ENERGY SCALING OF THE ELECTRON POINT-SPREAD FUNCTION

STATEMENT

A point beam of electrons with kinetic energy E₀ enters a homogeneous half-space z > 0 at the origin, along +z. Two laws govern each electron of energy E inside:

S(E) = −dE/ds = A/E   (1)
Σ(E, θ) = (B/E²) g(cos θ)   (2)

Here s is the path length, S the stopping power, and Σ the probability of elastic deflection per unit path and unit solid angle. The shape g does not depend on E and is normalised, ∫ g dΩ = 1, so B/E² is the total collision probability per unit path. A and B are constants of the material, both with the dimension energy²/length. Energy loss is continuous. The region z < 0 is vacuum, the surface has no potential step, and an electron that leaves does not return.

Define the full path length R and the scattering number κ:

R = ½E₀²/A,   κ = ½B/A   (3)

Then the following holds.

(a) Every length that characterises the whole pattern of trajectories, such as the mean end depth of the electrons that stay inside or the rms radius of the exit points, equals R times a number fixed by κ and g. It is proportional to E₀².

(b) The backscatter yield η, the number of electrons that leave through z = 0 per incident electron, depends on κ and g and not on E₀. The same is true of the distribution of E/E₀ and of direction among the electrons that leave.

(c) The energy deposited per unit volume and incident electron has the form

D(r; E₀) = (E₀/R³) d(r/R)   (4)

where the function d does not depend on E₀. At corresponding points, r proportional to E₀², the density D is proportional to E₀⁻⁵.

The yield counts electrons of every exit energy. A count restricted to E > xE₀, with x a fixed fraction, is also independent of E₀.

FIRST DERIVATION: THE TRANSPORT EQUATION IN SCALED VARIABLES

Step 1. Energy as a function of path. Equation (1) gives ½ d(E²)/ds = −A, hence

E(s)² = E₀²(1 − s/R)   (5)

All electrons with the same path length s have the same energy, and the energy reaches zero at s = R.

Step 2. The equation. Let Φ(r, Ω, s) be the density in position and direction, per incident electron, of the electrons that are still inside after path length s. Balancing streaming against collisions gives

∂Φ/∂s + Ω·∇Φ = (B/E(s)²) [∫ g(Ω·Ω′) Φ(r, Ω′, s) dΩ′ − Φ(r, Ω, s)]   (6)

The initial condition is a unit point source just inside the surface, directed along +z: Φ = δ³(r) δ²(Ω − ẑ) at s = 0. The boundary condition for s > 0 is Φ = 0 at z = 0 for inward directions, Ω_z > 0. Densities with delta functions are understood as measures.

Step 3. Scaling. Put

s = Rσ,   r = Rρ,   Φ = R⁻³ F(ρ, Ω, σ)   (7)

Multiply (6) by R⁴. The left side becomes ∂F/∂σ + Ω·∇_ρ F. The factor before the bracket becomes

R B/E(s)² = [½E₀²/A] B/[E₀²(1 − σ)] = κ/(1 − σ)

so that

∂F/∂σ + Ω·∇_ρ F = [κ/(1 − σ)] [∫ g(Ω·Ω′) F(ρ, Ω′, σ) dΩ′ − F]   (8)

The initial condition becomes F = δ³(ρ) δ²(Ω − ẑ), because δ³(Rρ) = R⁻³ δ³(ρ). The plane z = 0 becomes ρ_z = 0, and the condition on inward directions keeps its form. E₀ has dropped out of the equation, the initial condition and the boundary condition.

Step 4. Uniqueness. Let G be the difference of two solutions of this scaled problem, and let ‖G‖ be the integral of |G| over position and direction. Streaming and loss through the surface cannot increase ‖G‖, and the collision term increases it at a rate of at most 2κ‖G‖/(1 − σ). This rate coefficient is bounded on 0 ≤ σ ≤ σ₁ for each σ₁ < 1. Since ‖G‖ = 0 at σ = 0, Grönwall's inequality gives ‖G‖ = 0 up to σ₁. Hence F is one and the same function for every E₀.

Step 5. The end of the path. The collision rate in (8) diverges at σ = 1, but an electron at σ₁ can move by at most R(1 − σ₁) afterwards. Positions therefore converge as σ₁ → 1. The yield accumulated up to σ₁ grows with σ₁ and cannot exceed 1, so it converges too.

Step 6. The yield. The outward current through the surface, integrated over path length, area and outward directions, is

η = ∫ ds ∫ d²r ∫_{Ω_z<0} |Ω_z| Φ dΩ = R · R² · R⁻³ ∫ dσ ∫ d²ρ ∫_{Ω_z<0} |Ω_z| F dΩ

The powers of R cancel, which proves (b) for the yield. Without the integrals over σ and Ω the integrand gives the joint distribution of exit energy and direction, since E/E₀ = (1 − σ)^(1/2). Without the integral over area it gives an exit density per area of the form R⁻² j(r/R), whose rms radius is R times a constant. This proves (a) for the exit points. For the electrons that stay inside, the end positions are distributed as R times the scaled position at σ → 1.

Step 7. The deposited energy. An electron deposits S(E) ds in the path element ds, so

D(r) = ∫ ds S(E(s)) ∫ Φ dΩ

With S = (A/E₀)(1 − σ)^(−1/2) and A/E₀ = ½E₀/R, this is (4) with

d(ρ) = ½ ∫₀¹ dσ (1 − σ)^(−1/2) ∫ F dΩ   (9)

If no electron left, ∫ F d³ρ dΩ would be 1 for every σ. The integral of d would then be ½ ∫₀¹ (1 − σ)^(−1/2) dσ = 1, and the full energy E₀ would be deposited. From R ∝ E₀² follows E₀/R³ ∝ E₀⁻⁵. This completes the first proof.

SECOND DERIVATION: ONE RANDOM DRAW, TWO BEAM ENERGIES

This route follows single trajectories and uses no equation for a density.

Step 1. A clock that runs on energy. Measure progress by

v = ln(E₀/E),   E = E₀ e^(−v)   (10)

From (1), dv = −dE/E = (A/E²) ds. By (2) a collision occurs in ds with probability (B/E²) ds. Expressed in v this probability is

(B/E²)(E²/A) dv = (B/A) dv = 2κ dv   (11)

The energy cancels. On this clock the collisions form a Poisson process of constant rate 2κ.

Step 2. The draw. A history is fixed by the collision times v₁ < v₂ < … of this process, by the polar deflection angles θ₁, θ₂, … drawn independently from g, and by azimuths drawn uniformly. None of these distributions contains E₀. Together they fix the direction Ω(v) for all v ≥ 0, starting from Ω = ẑ.

Step 3. The trajectory. Since ds = (E²/A) dv = (E₀²/A) e^(−2v) dv,

r(v) = (E₀²/A) ∫₀^v e^(−2w) Ω(w) dw   (12)

The integral converges as v → ∞ because |Ω| = 1, and the total path is ½E₀²/A = R.

Step 4. The comparison. Use the same draw for beam energies E₀ and E₀′. By (12),

r′(v) = (E₀′/E₀)² r(v)   for every v   (13)

The second trajectory is an enlarged copy of the first. The half-space is mapped onto itself by this enlargement, so z(v) and z′(v) have the same sign. The electron either leaves in both cases, at the same v, or stays inside in both. On leaving, it has the same E/E₀ = e^(−v) and the same direction.

Step 5. Averages. The draws have the same probability at both energies. The probability of leaving is therefore equal, which is (b). Exit points and end points are multiplied by (E₀′/E₀)², which is (a).

Step 6. Deposited energy. During dv the electron deposits −dE = E₀ e^(−v) dv at r(v). With ⟨ ⟩ the average over draws and v_x the value of v at exit (infinite if the electron stays),

D(r) = E₀ ⟨∫₀^{v_x} e^(−v) δ³(r − r(v)) dv⟩   (14)

The position is R times a random vector whose distribution does not contain E₀, and the delta function supplies R⁻³. This is (4), and the second proof is complete.

A MOMENT OBTAINED BY BOTH ROUTES

In an unbounded medium let g₁ = ∫ g cos θ dΩ be the mean cosine of one deflection, and put p = κ(1 − g₁). Multiplying (8) by Ω_z and integrating over position and direction gives

d⟨Ω_z⟩/dσ = −p⟨Ω_z⟩/(1 − σ),   ⟨Ω_z⟩ = (1 − σ)^p

The mean end coordinate is ⟨z⟩ = R ∫₀¹ (1 − σ)^p dσ = R/(1 + p).

On the energy clock the number of collisions up to v is Poisson distributed with mean 2κv, and each collision multiplies the mean cosine by g₁. Hence ⟨Ω_z⟩ = exp[−2κv(1 − g₁)] = e^(−2pv). Then (12) gives

⟨z⟩ = (E₀²/A) ∫₀^∞ e^(−2v) e^(−2pv) dv = R/(1 + p)

Both routes give the same coefficient of E₀².

A HALF-SPACE WITH A CLOSED YIELD

Let each collision reverse the direction, θ = π. This is a fixed angular shape, and the motion stays on the z axis. Let x be the depth divided by the path length still available. Let p₊(x) and p₋(x) be the probabilities of eventual exit for an electron moving inward and outward.

While the electron travels the fraction dτ of its remaining path, x changes by (x + 1) dτ for inward and (x − 1) dτ for outward motion, and a reversal has probability κ dτ. Therefore

(1 + x) p₊′ = κ(p₊ − p₋),   (1 − x) p₋′ = κ(p₊ − p₋)   (15)

An outward electron at the surface leaves, so p₋(0) = 1. For x → 1 an exit needs the whole remaining path to run outward. The expected number of reversals on that path is infinite, so both probabilities tend to 0.

Subtracting the two equations gives a closed equation for p₋ − p₊, with the solution p₋ − p₊ = C(1 − x²)^κ. Integrating (15) back from x = 1,

p₊(x) = κC ∫ₓ¹ (1 − t²)^κ/(1 + t) dt,   p₋(x) = κC ∫ₓ¹ (1 − t²)^κ/(1 − t) dt

At x = 0 the difference is C = 1 − η, because η = p₊(0). With the integral ∫₀¹ (1 − t²)^(κ−1) dt = (√π/2) Γ(κ)/Γ(κ + ½),

η = (a − 1)/(a + 1),   a = √π Γ(κ + 1)/Γ(κ + ½)   (16)

The yield contains κ and no beam energy. For small κ it tends to 0.693 κ, the probability of one reversal in the first half of the path.

NUMBERS FOR A MODEL WAFER

Take a model semiconductor wafer with the assumed constants A = 50 keV²/µm and B = 150 keV²/µm, so that κ = 1.50. All numbers below belong to this model. The beam energies are 20 keV and 50 keV.

Full path length R
  at 20 keV: 4 µm
  at 50 keV: 25 µm

If each collision is a reversal, (16) gives η = 0.404 at both energies.

For a pattern with lateral extent, let the deflection be isotropic, g = 1/(4π), and consider the electrons that leave after one collision. Let this collision occur at depth Rσ and turn the electron to cos θ = −m. The return path is Rσ/m. By (8) the probability of no collision between σ₁ and σ₂ is [(1 − σ₂)/(1 − σ₁)]^κ. The probability of such an exit is therefore

P₁ = ½ ∫₀¹ dm ∫₀^{m/(1+m)} dσ [κ/(1 − σ)] (1 − σ − σ/m)^κ

The substitution σ = tm/(1 + m) turns this into

P₁ = (κ/2) ∫₀¹ dm ∫₀¹ dt m(1 − t)^κ/[1 + m(1 − t)]   (17)

The squared exit radius is R²t²(1 − m)/(1 + m). Weighting the integrand of (17) with it and dividing by P₁ gives the mean square radius of this group.

Fraction P₁: 0.104 at both energies
Rms exit radius of this group
  at 20 keV: 0.746 µm
  at 50 keV: 4.66 µm

Between the two energies the lengths grow by the factor 6.25. The deposited energy density at corresponding points changes by the factor 0.0102.

CONSEQUENCES FOR A RESIST FILM

Treat a resist film on the surface as a probe of vanishing thickness that does not deflect electrons and has stopping power A_f/E. An electron that crosses it at energy E and direction cosine Ω_z deposits A_f/(E|Ω_z|) per unit film thickness. The incident electron deposits A_f/E₀ at the origin. The energy deposited per unit area and film thickness is

T(r) = (A_f/E₀) [δ²(r) + R⁻² ψ(r/R)]   (18)

where ψ is the scaled exit density weighted with E₀/(E|Ω_z|). By (b), ψ does not depend on E₀. The ratio of backscattered to direct energy, ∫ ψ d²ρ, is independent of E₀ wherever it is finite. A higher beam energy spreads the same relative background over an area proportional to E₀⁴.

The law (a) does not say that the spread at a fixed path length grows as E₀². Let q = ∫ g sin²θ dΩ. In an unbounded medium and for s → 0, the leading term of the mean square lateral displacement comes from one collision at s′, followed by a flight of length s − s′:

⟨r⊥²⟩ → (Bq/E₀²) ∫₀ˢ (s − s′)² ds′ = Bq s³/(3E₀²)   (19)

Two collisions contribute at order s⁴. The rms spread at fixed small s is therefore proportional to 1/E₀. This agrees with the scaling law, since (19) equals R²(κq/3)(s/R)³: the displacement is R times a function of s/R, and s/R changes with E₀ when s is held fixed.

The plot below shows the rms lateral displacement against path length in an unbounded medium with isotropic deflection and the model wafer's constants, A = 50 keV²/µm and B = 150 keV²/µm; each curve stays constant once the electrons have stopped at s = R. At short path lengths the 20 keV beam is the wider one, but the curves cross, and the final spread is larger at 50 keV by the factor 6.25.

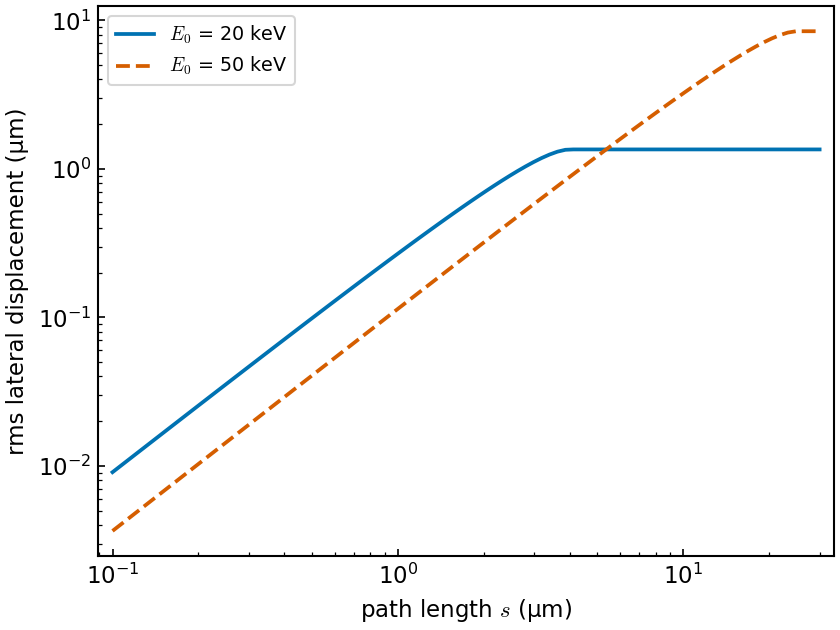

WHAT EACH ROUTE ASSUMES

Both routes assume:
• the laws (1) and (2) at every energy from E₀ down to zero, with A, B and g independent of energy;
• continuous energy loss without deflection, so that path length fixes energy;
• a homogeneous half-space with a plane surface, which contains no length of its own;
• a point beam with one direction, and no return from the vacuum.

The first route also assumes that the electrons are described by the linear transport equation (6). It needs the uniqueness of the solution, which Step 4 proves from the bounded collision rate before the end of the path. It delivers the densities directly.

The second route assumes that successive collisions are independent, with a probability per unit path set by the current energy, and that the deflections are independent draws from g. It needs no differential equation for a density and no uniqueness theorem. It delivers more than equal averages: relation (13) holds for each trajectory.

For S = A′/Eⁿ with n > −1 and a total collision rate B′/Eᵐ per unit path, the full path is R = E₀ⁿ⁺¹/[(n + 1)A′]. The scaled collision rate at the start is

R B′/E₀ᵐ = B′E₀ⁿ⁺¹⁻ᵐ/[(n + 1)A′]

It is free of E₀ when m = n + 1. The laws (1) and (2) meet this condition and give R ∝ E₀².

A length fixed from outside, such as a film thickness t_f or a beam radius b, adds the ratio t_f/R or b/R to the scaled problem. A fixed cutoff energy E_c adds E_c/E₀. Results at two beam energies then correspond if these ratios are kept equal.